ENCAPSULATION RULE FOR A TRANSISTOR AT THE NEUTRAL PLANE

Conventions

A foil of thickness dₛ carries a thin transistor layer, and a cover of thickness dₑ is bonded on top. I measure z through the thickness, positive from the foil towards the cover. Tensile strain is positive. The sheet is bent into a cylinder whose unstrained plane has radius R, and the curvature κ = 1/R counts as positive when the cover lies on the convex side. Bending the other way changes the sign of κ and of every strain below.

My premises are these:
- Each layer is isotropic, linearly elastic and stress-free when flat.
- The layers are bonded without slip, and plane cross-sections stay plane.
- Strains are small, and the stress normal to the layers is zero.
- The sheet is wide, so the strain along the cylinder axis is zero.
- The load is a pure bending moment, so the net in-plane force along the bend is zero.

The indices s, e and t stand for foil (substrate), cover (encapsulation) and transistor layer. E is Young's modulus, ν is Poisson's ratio and Y is the plane-strain modulus found in Problem 1.

PROBLEM 1. Strain and stress in a wide bent layer

Find how the bending strain depends on z, and find the modulus that links it to the stress along the bend.

Solution. I take a segment that subtends the angle θ. A fibre at distance s outside the unstrained plane has length (R + s)θ, while its flat length was Rθ. Its strain is therefore

ε = [(R + s)θ − Rθ]/(Rθ) = s/R = κs.

The strain is linear in position. With ε₀ for the strain at z = 0, I write

ε(z) = ε₀ + κz,

and the unstrained plane lies at z = −ε₀/κ.

For the stress I call the direction along the bend x and the cylinder axis y. With zero stress normal to the layer, Hooke's law reads

εx = (σx − νσy)/E,
εy = (σy − νσx)/E.

The wide sheet has εy = 0, which gives σy = νσx. I put this into the first line and get εx = σx(1 − ν²)/E, or

σx = Yεx, with Y = E/(1 − ν²).

Each layer thus enters the bending problem through its own Y and its thickness.

PROBLEM 2. Strain at the interface of foil and cover

Let the transistor layer have zero thickness and zero stiffness, and let it sit at the interface z = 0. Find its strain ε₀ for a given curvature.

Solution. The foil fills −dₛ < z < 0 and the cover fills 0 < z < dₑ. The force per unit width in each is the integral of the stress:

foil: ∫ Yₛ(ε₀ + κz) dz = Yₛdₛε₀ − κYₛdₛ²/2,
cover: ∫ Yₑ(ε₀ + κz) dz = Yₑdₑε₀ + κYₑdₑ²/2.

Pure bending requires the sum to vanish:

ε₀(Yₛdₛ + Yₑdₑ) + κ(Yₑdₑ² − Yₛdₛ²)/2 = 0.

I solve for the interface strain:

ε₀ = κ(Yₛdₛ² − Yₑdₑ²) / [2(Yₛdₛ + Yₑdₑ)].

For dₑ = 0 this becomes ε₀ = κdₛ/2, the surface strain of a bare foil whose unstrained plane is its midplane.

PROBLEM 3. The encapsulation rule

Find the cover thickness that removes the bending strain of the transistor layer. Show that there is one such thickness, and find out what a cover that is too thick does.

Solution. The denominator of ε₀ is positive. For κ ≠ 0 the strain therefore vanishes if and only if

Yₛdₛ² = Yₑdₑ².

This is the encapsulation rule. Solved for the cover,

dₑ = dₛ √(Yₛ/Yₑ).

The curvature has dropped out, so one cover thickness serves all bending radii within the premises. The thickness enters squared because a layer's pull on the interface grows with its cross-section, proportional to d, and with the mean distance of that cross-section from the interface, d/2.

To see what happens away from the rule, I use the ratios η = dₑ/dₛ and χ = Yₑ/Yₛ:

ε₀ = (κdₛ/2) f(η), with f(η) = (1 − χη²)/(1 + χη).

The derivative is

f′(η) = −χ(1 + 2η + χη²)/(1 + χη)².

It is negative for all η ≥ 0. The function f starts at 1 for no cover, falls steadily and crosses zero once, at η = 1/√χ. With κ > 0, a cover thinner than the rule leaves the transistor in tension, and a thicker one puts it in compression.

A cover that is far too thick loses the whole benefit. The strain has the same magnitude as on the bare foil when f = −1:

χη² − 1 = 1 + χη, or χη² − χη − 2 = 0.

The positive root is

η = [1 + √(1 + 8/χ)]/2.

Beyond this thickness ratio the covered transistor is strained more than an uncovered one at the same curvature.

The plot below shows f(η) for a transistor layer of zero thickness, with the modulus ratio held at χ = 1, 1/4 and 1/9. Each curve falls from 1, crosses zero once at η = 1/√χ and later passes −1, where the benefit of the cover is lost. For a softer cover both crossings lie at a larger thickness ratio.

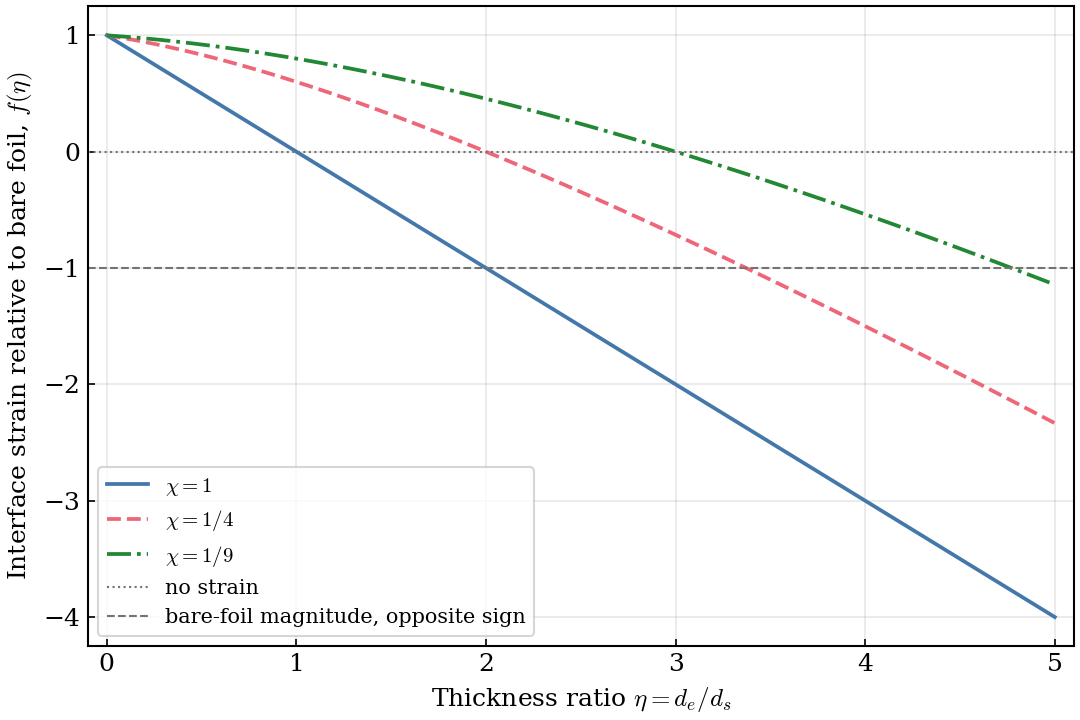

PROBLEM 4. A transistor layer with its own thickness and stiffness

Now let the transistor layer have thickness t and plane-strain modulus Yₜ. Find the condition for zero strain at its midplane, and bound the strain that remains when the simple rule of Problem 3 is used instead.

Solution. In this problem I put z = 0 at the midplane of the transistor layer and call the strain there εₘ. The foil fills −dₛ − t/2 < z < −t/2, and the cover fills t/2 < z < dₑ + t/2. The integrals of z over the three layers are

foil: −dₛ(dₛ + t)/2,
transistor layer: 0,
cover: dₑ(dₑ + t)/2.

The middle one vanishes by symmetry. Zero net force then gives

εₘ = κ[Yₛdₛ(dₛ + t) − Yₑdₑ(dₑ + t)] / [2(Yₛdₛ + Yₜt + Yₑdₑ)].

The midplane is unstrained when

Yₛdₛ(dₛ + t) = Yₑdₑ(dₑ + t).

The modulus Yₜ does not appear in this condition. A stiff transistor layer needs the same cover as a soft one of equal thickness, because a layer centred on the unstrained plane has no net force of its own. The positive solution for the cover is

dₑ = −t/2 + √[t²/4 + (Yₛ/Yₑ)dₛ(dₛ + t)].

To first order in t this is

dₑ ≈ dₛ√(Yₛ/Yₑ) + (t/2)[√(Yₛ/Yₑ) − 1].

With this cover the strain in the transistor layer runs from −κt/2 to +κt/2.

Next I keep the simple rule, Yₑ = Yₛdₛ²/dₑ², and put it into εₘ:

εₘ = (κt/2)(dₑ − dₛ) / [dₑ + dₛ + Yₜt dₑ/(Yₛdₛ)].

The difference dₑ − dₛ is smaller in magnitude than the sum dₑ + dₛ, and the term with Yₜ is not negative. Hence |εₘ| < |κ|t/2. The variation across the layer adds at most |κ|t/2, so every point of the transistor layer obeys

|ε| < |κ|t = t/R.

This bound holds for any stiffness Yₜ ≥ 0.

I also need the direction in which εₘ moves when the cover changes. With the abbreviations c = Yₛdₛ + Yₜt and A = Yₛdₛ(dₛ + t), the derivatives are

∂εₘ/∂dₑ = −κYₑ[(2dₑ + t)c + Yₑdₑ² + A] / [2(c + Yₑdₑ)²],
∂εₘ/∂Yₑ = −κdₑ[(dₑ + t)c + A] / [2(c + Yₑdₑ)²].

For κ > 0 both are negative. If thickness and modulus of the cover each lie in an interval, the extreme values of εₘ therefore belong to two covers: the thinnest and softest one, and the thickest and stiffest one.

PROBLEM 5. Tolerances

A bilayer is designed by the rule of Problem 3. The thicknesses then deviate by small fractions pₛ and pₑ, and the moduli by small fractions qₛ and qₑ. Find the interface strain to first order, again with t = 0.

Solution. At the design point the numerator of ε₀ is zero, so a first-order change of the denominator has no effect. I call the common value B = Yₛdₛ² = Yₑdₑ². The numerator changes by

δ(Yₛdₛ² − Yₑdₑ²) = B(qₛ + 2pₛ − qₑ − 2pₑ).

The denominator is 2(Yₛdₛ + Yₑdₑ) = 2B(1/dₛ + 1/dₑ). The quotient gives

δε₀ = κ [dₛdₑ/(dₛ + dₑ)] [pₛ − pₑ + (qₛ − qₑ)/2].

A fractional error of thickness counts twice as much as an equal fractional error of modulus. Equal fractional errors of both thicknesses cancel, and so do equal fractional errors of both moduli. The length dₛdₑ/(dₛ + dₑ) is smaller than either thickness, so the thinner layer sets an upper limit to the sensitivity.

PROBLEM 6. What the neutral plane costs

For a bilayer that obeys the rule, with t = 0, find the strains at its outer faces and its bending stiffness relative to the bare foil. Then find the thickest foil allowed when the cover may be stretched to a strain λ at radius R.

Solution. The unstrained plane is the interface, so ε = κz. The outer faces have the strains

foil: −κdₛ,
cover: κdₑ = κdₛ√(Yₛ/Yₑ).

If the cover is the softer material, it is also the thicker layer, and its outer face has the larger strain.

The bending moment per unit width is the integral of zσ, which equals κ times the stiffness

D = ∫ Yz² dz = (Yₛdₛ³ + Yₑdₑ³)/3.

By the rule Yₑdₑ³ = Yₛdₛ²dₑ, so that

D = Yₛdₛ²(dₛ + dₑ)/3.

The bare foil bends about its own midplane with D₀ = Yₛdₛ³/12. The ratio is

D/D₀ = 4(1 + dₑ/dₛ) = 4[1 + √(Yₛ/Yₑ)].

The factor 4 comes from moving the unstrained plane from the middle of the foil to its face, and the second term in the bracket is the cover's own share.

The strain limit of the cover requires dₑ/R ≤ λ. With the rule this becomes a limit for the foil:

dₛ ≤ λR √(Yₑ/Yₛ).

A soft cover can always be made thick enough to satisfy the force balance, but its outer face then restricts the foil thickness.

PROBLEM 7. Stainless steel foil with a polymer cover

I treat a model of a display backplane on stainless steel foil with a polymer cover. The assumed elastic constants are Eₛ = 200 GPa and νₛ = 0.3 for the foil, and Eₑ = 4 GPa and νₑ = 0.35 for the polymer. The transistor layer has an assumed thickness t = 1 µm and an assumed plane-strain modulus Yₜ = 150 GPa. The polymer may be stretched to an assumed limit λ = 1 %. The required bending radius is R = 10 mm, with the cover on the convex side.

(a) Find the cover for a foil of 25 µm by the simple rule, and check it against the strain limit.
(b) Find the thickest foil that meets the limit.
(c) Design the cover for a foil of 12 µm, including the thickness of the transistor layer.
(d) The cover of part (c) may deviate by ±5 % in thickness and ±10 % in modulus. Find the largest strain in the transistor layer and compare it with the uncovered foil.

Solution.

(a) The plane-strain moduli are

Yₛ = Eₛ/(1 − νₛ²) = 220 GPa,
Yₑ = Eₑ/(1 − νₑ²) = 4.56 GPa.

The thickness ratio demanded by the rule is √(Yₛ/Yₑ) = 6.94. For the foil of 25 µm the cover must be

dₑ = 174 µm

thick. Its outer face is stretched by dₑ/R = 1.74 %, which exceeds the limit of 1 %. The transistor would sit at the neutral plane, but the polymer would be overstretched at this radius.

(b) The limit from Problem 6 is

dₛ ≤ λR√(Yₑ/Yₛ) = 14.4 µm.

The foil of 12 µm lies below it.

(c) For this foil the simple rule gives dₑ = 83.3 µm. The condition of Problem 4, which puts the midplane of the transistor layer at zero strain, gives

dₑ = 86.2 µm.

I take the second value. The outer face of the polymer lies at dₑ + t/2 from the unstrained plane, so its strain is 0.867 %, below the limit. The strain within the transistor layer runs between −0.00500 % and +0.00500 %.

Two further results of the simple rule, with t = 0, describe this model. The covered sheet is 31.8 times as stiff in bending as the bare foil. A cover of 124 µm would strain the transistor as much as no cover at all, with the opposite sign.

(d) By Problem 4 I need two extreme covers. They give the midplane strains

thickest and stiffest: εₘ = −0.0112 %,
thinnest and softest: εₘ = 0.0103 %.

The first is larger in magnitude. Adding t/(2R) for the face of the transistor layer gives the largest strain magnitude within the tolerances:

|ε| = 0.0162 %.

Without a cover, the formula of Problem 4 with dₑ = 0 gives εₘ = 0.0615 %, and the upper face of the transistor layer reaches 0.0665 %. At the same radius the cover thus lowers the largest strain in the transistor layer by a factor of 4.10, even at the worst corner of the tolerances.

The design of the model is a foil of 12 µm with a polymer cover of 86.2 µm, bent to a radius of 10 mm.